Appendix A. The shared-density assumption in the yield–reliability relation

A.1 Premises and notation

A die of area A carries K killer defects and L latent defects. The killer defects have mean density D, so their mean number per die is λ = DA. The mean number of latent defects per die is gλ, which defines g as the number of latent defects per killer defect before the test. Both densities vary from die to die. Let X be the killer density averaged over one die and Z the latent density averaged over the same die, each divided by its mean over all dies. Angle brackets denote an average over all dies before the test, so that ⟨X⟩ = ⟨Z⟩ = 1. The relation rests on four premises.

(P1) At given X and Z, the counts K and L are independent Poisson variables with means λX and gλZ.

(P2) The test is perfect: a die passes if K = 0 and fails if K ≥ 1, whatever the value of L, and the test leaves L unchanged.

(P3) X and Z each have the gamma probability density

p(x) = a^a x^(a−1) exp(−ax)/Γ(a), x > 0, (A1)

with shape a and rate a, hence with mean 1 and variance 1/a. A small clustering parameter a means strong clustering.

(P4) The two kinds of defect share one density: Z = X on every die.

The yield Y is the probability that K = 0. The reliability R is the probability that L = 0 given that K = 0, and the escape fraction Q = 1 − R is the fraction of passed dies that carry at least one latent defect. The mean of L among the passed dies is m. A subscript 0 marks a value obtained with P4.

The assumption examined here is P4. Premises P1 to P3 are kept throughout, so dropping P4 changes neither the yield nor the distribution of latent defects before the test. It changes the way in which the two densities are paired on a die.

A.2 Where the shared density enters

For s ≥ 0, integration of exp(−sx) against (A1), followed by one differentiation with respect to s, gives

⟨exp(−sX)⟩ = (1 + s/a)^(−a), ⟨X exp(−sX)⟩ = (1 + s/a)^(−a−1). (A2)

By P1 and P2 a die with killer density X passes with probability exp(−λX). Setting s = λ gives the yield, and with it two convenient variables:

Y = (1 + u)^(−a), u = λ/a = Y^(−1/a) − 1, w = u/(1 + u) = 1 − Y^(1/a). (A3)

They obey 1 − w = 1/(1 + u) and u − w = uw. By P1 a die is free of both kinds of defect with probability exp(−λX − gλZ). Averaging this and dividing by the probability of passing gives

R = ⟨exp(−λX − gλZ)⟩/Y. (A4)

Up to this point P4 has not been used. It enters in the next step, where it turns the average over two variables into the average (A2) with s = (1 + g)λ:

R₀ = [(1 + u + gu)/(1 + u)]^(−a) = (1 + gw)^(−a) = [1 + g(1 − Y^(1/a))]^(−a). (A5)

This is the yield–reliability relation. As a → ∞ at fixed Y, the product aw tends to −ln Y, and R₀ tends to the Poisson form Y^g.

The same step can be followed in the mean number of latent defects. The passed dies are the original population weighted by exp(−λX)/Y, so

m = gλ⟨Z exp(−λX)⟩/Y. (A6)

By (A2) the mean of X among the passed dies is 1/(1 + u) = 1 − w. The test therefore lowers the mean killer density by the fraction w. Under P4 it lowers the mean latent density by the same fraction:

m₀ = gλ(1 − w) = gλ/(1 + u) = gaw. (A7)

If Z were independent of X, the average in (A6) would factorise and m would keep its untested value gλ. The whole of the reduction from gλ to m₀ thus comes from the dependence between the two densities.

A.3 The sign of the correction

The sign follows without any model of the joint distribution. The factor exp(−λX) equals the integral of λ exp(−λs) over all s ≥ X, and exp(−gλZ) equals the integral of gλ exp(−gλt) over all t ≥ Z. Multiplying the two and averaging gives

⟨exp(−λX − gλZ)⟩ = gλ² ∫₀^∞ ∫₀^∞ exp(−λs − gλt) P(X ≤ s, Z ≤ t) ds dt. (A8)

Let F be the cumulative distribution belonging to (A1). The probability that two events both occur cannot exceed the probability of either, so P(X ≤ s, Z ≤ t) is at most the smaller of F(s) and F(t). The choice Z = X attains this value for all s and t. Since the weight in (A8) is positive and Y is fixed by P3,

R ≤ R₀, Q ≥ Q₀. (A9)

Equation (A5) is therefore the highest reliability compatible with P1 to P3. No departure from P4 within these premises can lower the escape fraction.

A.4 The first correction

The escape fraction is the mean of 1 − exp(−gλZ) over the passed dies. For t ≥ 0 one has t − t²/2 ≤ 1 − exp(−t) ≤ t. Put t = gλZ and average with the weight exp(−λX)/Y. The linear term gives m. In the quadratic term, exp(−λX) ≤ 1 and ⟨Z²⟩ = 1 + 1/a. Hence

m − c ≤ Q ≤ m, c = (gλ)²(1 + 1/a)/(2Y). (A10)

Since m is proportional to g and c to g², the escape fraction equals m to first order in g, and the first correction can be taken from (A6).

The departure from P4 is measured by the correlation coefficient ρ of the two densities, or by its deficit ε:

ρ = a⟨(X − 1)(Z − 1)⟩, ε = 1 − ρ. (A11)

Both variances are 1/a, so ⟨(Z − X)²⟩ = 2ε/a, and ε = 0 is equivalent to Z = X with probability one. Now split Z into a part linear in X and a residual η:

Z = 1 + ρ(X − 1) + η. (A12)

This equation defines η and assumes nothing further. From P3 and (A11) it follows that ⟨η⟩ = 0, ⟨ηX⟩ = 0 and ⟨η²⟩ = (1 − ρ²)/a. Insert (A12) into (A6). Among the passed dies the mean of X − 1 is −w, so m = gλ(1 − ρw + δ), where δ = ⟨η exp(−λX)⟩/Y is the mean residual of the passed dies. With 1 − ρw = (1 − w)(1 + εu) this becomes

m = m₀[1 + εu + (1 + u)δ]. (A13)

The term δ vanishes under the following premise, which is weaker than P4 and contains it as the case ρ = 1.

(P4′) The mean of Z at given X is linear in X.

A linear conditional mean with the moments fixed by P3 and (A11) must be 1 + ρ(X − 1). The residual then has zero mean at every X, and δ = 0. Under P4′, therefore,

m = m₀(1 + εu) = m₀[1 + ε(Y^(−1/a) − 1)]. (A14)

The relative correction is εu, the product of the correlation deficit and the mean killer count divided by the clustering parameter. No expansion in ε was needed to obtain it. Applying (A10) to both Q and Q₀ gives the corrected yield–reliability relation

R = [1 + g(1 − Y^(1/a))]^(−a) − εga(1 − Y^(1/a))²/Y^(1/a) + O(g²), (A15)

where the second term is −εum₀ and the remainder is at most c in magnitude.

Equation (A14) can also be written m = ρgaw + εgλ. As the die area grows at fixed D and a, the first term saturates at ρga, because w tends to 1, while the second grows in proportion to the area. The ceiling m₀ < ga implied by (A7) is thus removed by any positive ε under P4′.

The correction can be compared with the effect of clustering itself. At the same yield the Poisson form Y^g corresponds to a mean latent count −g ln Y = ga ln(1 + u). For small u this is gλ(1 − u/2), whereas m₀ is gλ(1 − u) and the corrected m is gλ(1 − ρu), each up to terms of relative order u². The correction is therefore of the same order in u as the difference between (A5) and the Poisson form. Equating gλ(1 − ρw) to ga ln(1 + u) gives the correlation at which the two cancel:

ρ* = [1 − ln(1 + u)/u]/w. (A16)

This tends to 1/2 as u → 0. For ρ < ρ*, the passed dies carry more latent defects on average than the Poisson form predicts at the same yield.

A.5 A bound on the residual term

Without P4′ the term δ remains, but it can be bounded. Define

r = exp(−λX)/Y − 1 + aw(X − 1).

Since η has zero mean and is uncorrelated with X, the last two terms contribute nothing to ⟨ηr⟩, and δ = ⟨ηr⟩. The mean square of r has three parts. By (A2), the variance of exp(−λX)/Y is (1 + u)^(2a)/(1 + 2u)^a − 1, which equals (1 − w²)^(−a) − 1 because 1 − w² = (1 + 2u)/(1 + u)². The covariance of exp(−λX)/Y with X is −w, so the cross term is −2aw². The last term contributes a²w²/a = aw². Together,

⟨r²⟩ = (1 − w²)^(−a) − 1 − aw². (A17)

The Cauchy–Schwarz inequality δ² ≤ ⟨η²⟩⟨r²⟩, inserted into (A13), gives

|m/m₀ − 1 − εu| ≤ b, b = (1 + u)[(1 − ρ²)⟨r²⟩/a]^(1/2). (A18)

The expansion of (A17) begins with a(a + 1)w⁴/2, so for small u

b = u²[(1 − ρ²)(a + 1)/2]^(1/2) + O(u³).

At fixed a and fixed ε > 0, the bound is of second order in u while εu is of first order. Hence εu is the leading correction to m at high yield for every joint distribution that satisfies P3, whether or not P4′ holds. Combining (A10) with (A18) encloses the escape fraction itself:

m₀(1 + εu − b) − c ≤ Q ≤ m₀(1 + εu + b). (A19)

This enclosure uses P1 to P3 and the value of ρ, and no other property of the joint distribution.

A.6 A joint distribution solved to all orders in g

For 0 < ρ < 1, let each density be the sum of a common part and a part of its own:

X = U + V, Z = U + V′.

Take U, V and V′ to be independent gamma variables, all with rate a, and with shapes ρa, εa and εa respectively. For a gamma variable of shape k and rate a, the average of exp(−s times the variable) is (1 + s/a)^(−k). These averages multiply for independent variables, so the shapes add, and X and Z both have the density (A1). Their covariance is the variance of U, which is ρ/a, in agreement with (A11). Since ⟨U⟩ = ρ, the coefficient ρ is here also the fraction of either kind of defect that comes from the common source.

The exponent in (A4) is −(1 + g)λU − λV − gλV′, and the average factorises into

(1 + u + gu)^(−ρa) (1 + u)^(−εa) (1 + gu)^(−εa).

Dividing by Y = (1 + u)^(−ρa)(1 + u)^(−εa) gives

R = (1 + gw)^(−ρa) (1 + gu)^(−εa). (A20)

The first factor is the relation (A5) for the common source. The second is the probability that the separate source of latent defects leaves the die clean, and it is the same as before the test. The ratio to (A5) obeys

ln(R/R₀) = −εa ln[(1 + gu)/(1 + gw)] = −εum₀[1 − g(u + w)/2 + O(g²)], (A21)

where u − w = uw and m₀ = gaw were used. Since u > w, the logarithm is negative, as (A9) requires. Its term of first order in g reproduces (A15), so δ = 0 for this distribution. As a → ∞ at fixed Y, both au and aw tend to −ln Y, and (A20) tends to Y^g for each ρ. The Poisson limit thus survives the loss of P4 in this model.

A.7 Size of the correction for a model SiC power MOSFET

Consider a SiC power MOSFET die of area 25 mm² made on an epitaxial layer. An epitaxial defect counts as a killer if it makes the die fail the test, and as latent if it leaves the test result unchanged but can cause a later failure. The model has four assumed parameters: a killer density D = 1 cm⁻², a clustering parameter a = 2, a ratio g = 0.02, and a correlation ρ = 0.7 between the two densities. All results below belong to this model and are not measured properties of SiC.

These inputs give λ = 0.250, u = 0.125, w = 0.111 and ε = 0.30, with a yield of 79.0 %. Before the test the mean latent count is 5000 per million dies. With a shared density, (A7) lowers it to 4444 per million passed dies, and (A5) gives an escape fraction Q₀ = 4430 parts per million (ppm).

The first correction (A14) raises the mean latent count by εu = 3.75 %, to 4611 per million. By (A15) it adds 167 ppm to the escape fraction. The common-source model (A20) gives Q = 4595 ppm, an increase of 166 ppm, which agrees with the first-order value to within 1 %.

The two remainders are both smaller than the correction. The terms of higher order in g are bounded by c = 24 ppm. The residual term is bounded by b = 1.22 % of m₀, or 54 ppm. By (A19), every joint distribution with the assumed marginals and correlation has an escape fraction between 4533 and 4666 ppm. The shared-density value Q₀ lies below this interval.

At the same yield the Poisson form gives 1 − Y^g = 4700 ppm, which exceeds Q₀ by 271 ppm. In the common-source model the loss of correlation takes back 61 % of this difference. By (A16), the mean latent count would reach its Poisson value at ρ* = 0.520.

The table shows the dependence on die area at the same D, a, g and ρ. The column Q₀ comes from (A5), Q from (A20), εu from (A14) and b from (A18).

A (mm²) | Y (%) | Q₀ (ppm) | Q (ppm) | εu (%) | b (%)
5 | 95.2 | 975 | 982 | 0.750 | 0.0534
25 | 79.0 | 4430 | 4595 | 3.75 | 1.22
50 | 64 | 7952 | 8545 | 7.50 | 4.49
100 | 44.4 | 13201 | 15157 | 15 | 15.8

The relative correction εu is proportional to the area. For the three smaller dies b is less than εu. For the largest it exceeds εu, so there (A18) leaves the sign of the correction open, and the sign is settled by (A9).

Compared with the shared-density value m₀, the mean latent count under P4′ is higher by the fraction εu, which the figure shows against die area with the bounds εu ± b of (A18) and the excess given by the Poisson form, at D = 1 cm⁻², a = 2 and ρ = 0.7. The bounds close on εu for small dies and spread as the area grows, the lower one crossing zero a little below 100 mm². Over the whole range εu stays below the Poisson curve but covers more than half of the distance to it.

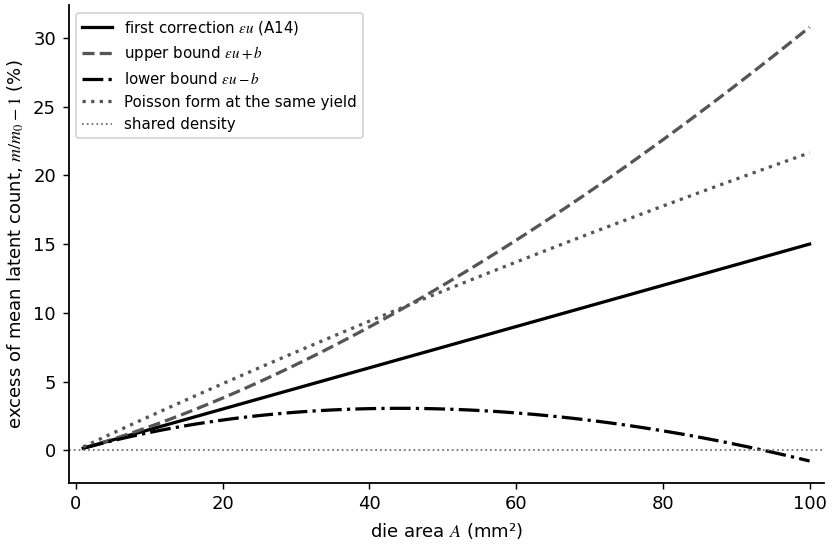

At a single area, (A14) has the form of (A7) with g replaced by g(1 + εu), so a fitted value of g absorbs the correction. That value changes with area. If it is fitted to m on the smallest die of the table and then used in (A7) for the largest, the mean latent count given by (A14) exceeds the prediction by a factor 1.14.

At fixed yield, the correction ε(Y^(−1/a) − 1) grows as clustering strengthens. Keeping the yield of the 25 mm² die, it is 18.1 % for an assumed a = 0.5 and 1.45 % for an assumed a = 5.

A.8 The correction under neighbourhood screening

Add the premise that X and Z are constant over a group of n dies, whose counts are independent at given X and Z. Accept a die if all n dies of its group, itself included, pass the test. The weight exp(−λX) is then replaced by exp(−nλX), while the mean latent count of one die at given Z remains gλZ. By (A2) the accepted fraction is Yₙ = (1 + nu)^(−a), and the mean of X among the accepted dies is 1/(1 + nu). Under P4′ the mean latent count of an accepted die is

m(n) = gλ[ε + ρ/(1 + nu)] = m₀(n)(1 + nεu), m₀(n) = gλ/(1 + nu). (A22)

The relative correction is n times that of the single-die test. With a shared density, m₀(n) tends to zero as n grows. With ε > 0 the mean latent count tends instead to εgλ, which this screen cannot remove.

For the 25 mm² model die and groups of n = 9, the accepted fraction is 22.1 %. The shared-density value is 2353 latent defects per million accepted dies, and (A22) raises it by 33.8 % to 3147 per million. Relative to the single-die test, the screen lowers the mean latent count by 47.1 % under P4 and by 31.8 % at the assumed correlation. The limit for large groups is εgλ = 1500 per million, or 32.5 % of the count left by the single-die test.